## Problem

A vertical GaN diode is modelled as an abrupt one-sided p⁺n junction with the field along the c axis. The drift layer has a uniform, fully ionised donor density $N$ and is non-punch-through: its thickness $t$ is at least the depletion width $W$ at breakdown. Use the depletion approximation and neglect the built-in voltage.

The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r$ = 10.4 (compiled value at 300 K, Ioffe Institute), assumed independent of temperature. Electrons and holes share an effective ionisation coefficient $\alpha=AE^n$, where $E$ is the field magnitude and $n>1$; assume $n$ = 7 at both temperatures below. The table gives assumed electron mobilities $\mu$, independent of $N$, and made-up breakdown readings $V_t$ of a non-punch-through test layer with $N_t$ = 2 × 10¹⁶ cm⁻³. All results are those of this model.

| Temperature (K) | $V_t$ (V) | $\mu$ (cm²/(V s)) |
|---|---|---|
| 300 | 1300 | 1000 |
| 450 | 1500 | 400 |

(a) Derive the breakdown voltage $V_B(N)$ and the lowest specific drift resistance $R(V_B)$ of such a layer.

(b) Refit $A$ at 450 K.

(c) Design a layer for $V_B$ = 3300 V at 450 K. By what factor does $R$ rise if the target is doubled?

(d) Compare $R$ with that of a layer designed for the same voltage at 300 K.

## Solution

**(a)** With $q$ the elementary charge, Poisson's equation gives a triangular field. At breakdown its peak is $E_c$:

$$E(x)=E_c\left(1-\frac{x}{W}\right),\qquad W=\frac{\varepsilon E_c}{qN},\qquad V_B=\frac{E_cW}{2}=\frac{\varepsilon E_c^2}{2qN}.\tag{1}$$

For equal electron and hole coefficients, the multiplication factor obeys $M=1+M\int_0^W\alpha\,dx$. It diverges when

$$\int_0^W AE^n\,dx=\frac{AE_c^nW}{n+1}=1.\tag{2}$$

Inserting $W$ gives $E_c=[(n+1)qN/(\varepsilon A)]^{1/(n+1)}$, hence

$$\boxed{V_B=\frac12\left(\frac{n+1}{A}\right)^{2/(n+1)}\left(\frac{\varepsilon}{qN}\right)^{(n-1)/(n+1)}}\tag{3}$$

The target voltage therefore fixes $N$. For ohmic conduction by electrons of density $N$, $R=t/(q\mu N)$, which is lowest at the smallest allowed thickness, $t=W$. From (1), $W=2V_B/E_c$ and $qN=\varepsilon E_c^2/(2V_B)$. Using these in $R$ and in (2),

$$R=\frac{4V_B^2}{\varepsilon\mu E_c^3},\qquad E_c=\left(\frac{n+1}{2AV_B}\right)^{1/(n-1)}.\tag{4}$$

Eliminating $E_c$,

$$\boxed{R=\frac{4}{\varepsilon\mu}\left(\frac{2A}{n+1}\right)^{3/(n-1)}V_B^{(2n+1)/(n-1)}}\tag{5}$$

The exponent, $2+3/(n-1)$, exceeds 2 because $E_c$ falls as $V_B$ rises. For $n=7$, $V_B\propto N^{-3/4}$ and $R\propto A^{1/2}V_B^{5/2}/\mu$.

**(b)** For the test layer at 450 K, (1) and (2) give

- $E_c=\sqrt{2qN_tV_t/\varepsilon}$ = 3.23 MV/cm,
- $W=2V_t/E_c$ = 9.28 µm,
- $A=(n+1)/(E_c^nW)$ = **2.34 × 10⁻⁴² cm⁶/V⁷**.

**(c)** With this $A$ and $V_B$ = 3300 V, (4) and (1) give

- $E_c$ = 2.83 MV/cm,
- $t=W=2V_B/E_c$ = **23.3 µm**,
- $N=\varepsilon E_c^2/(2qV_B)$ = **6.99 × 10¹⁵ cm⁻³**,
- $R=W/(q\mu N)$ = **0.00520 Ω cm²**.

Doubling the target multiplies $R$ by $2^{5/2}$ = **5.66**.

**(d)** Let primes denote 300 K. At fixed doping, (3) gives $A\propto V_B^{-(n+1)/2}$, so $A/A'=(V_t'/V_t)^4$ = 0.564. At equal design voltage, (5) gives

$$\frac{R}{R'}=\frac{\mu'}{\mu}\left(\frac{A}{A'}\right)^{1/2}.$$

Thus $R/R'$ = 2.50 × 0.751 = **1.88**, and $R'$ = 0.00277 Ω cm². The smaller ionisation coefficient at 450 K offsets part of the loss of mobility, but the layer designed for that temperature still has the higher resistance.

The design voltage $V_B$ is varied in the plot of $R$, with the doping and thickness chosen anew at each voltage and $n$ = 7 held fixed. On logarithmic axes the results for 300 K and 450 K are parallel lines of slope 5/2, so their ratio is 1.88 at every voltage. The third line combines the mobility at 450 K with the coefficient $A'$ of 300 K: it lies a factor of 2.50 above $R'$, and its gap to the 450 K line is what the weaker ionisation recovers.

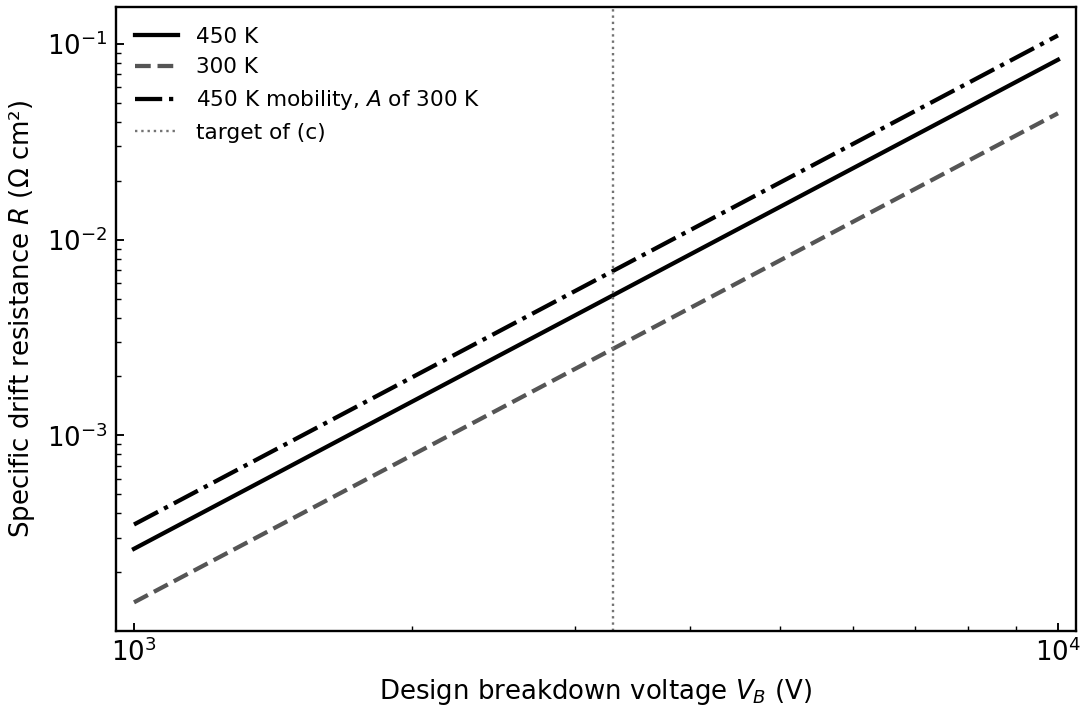

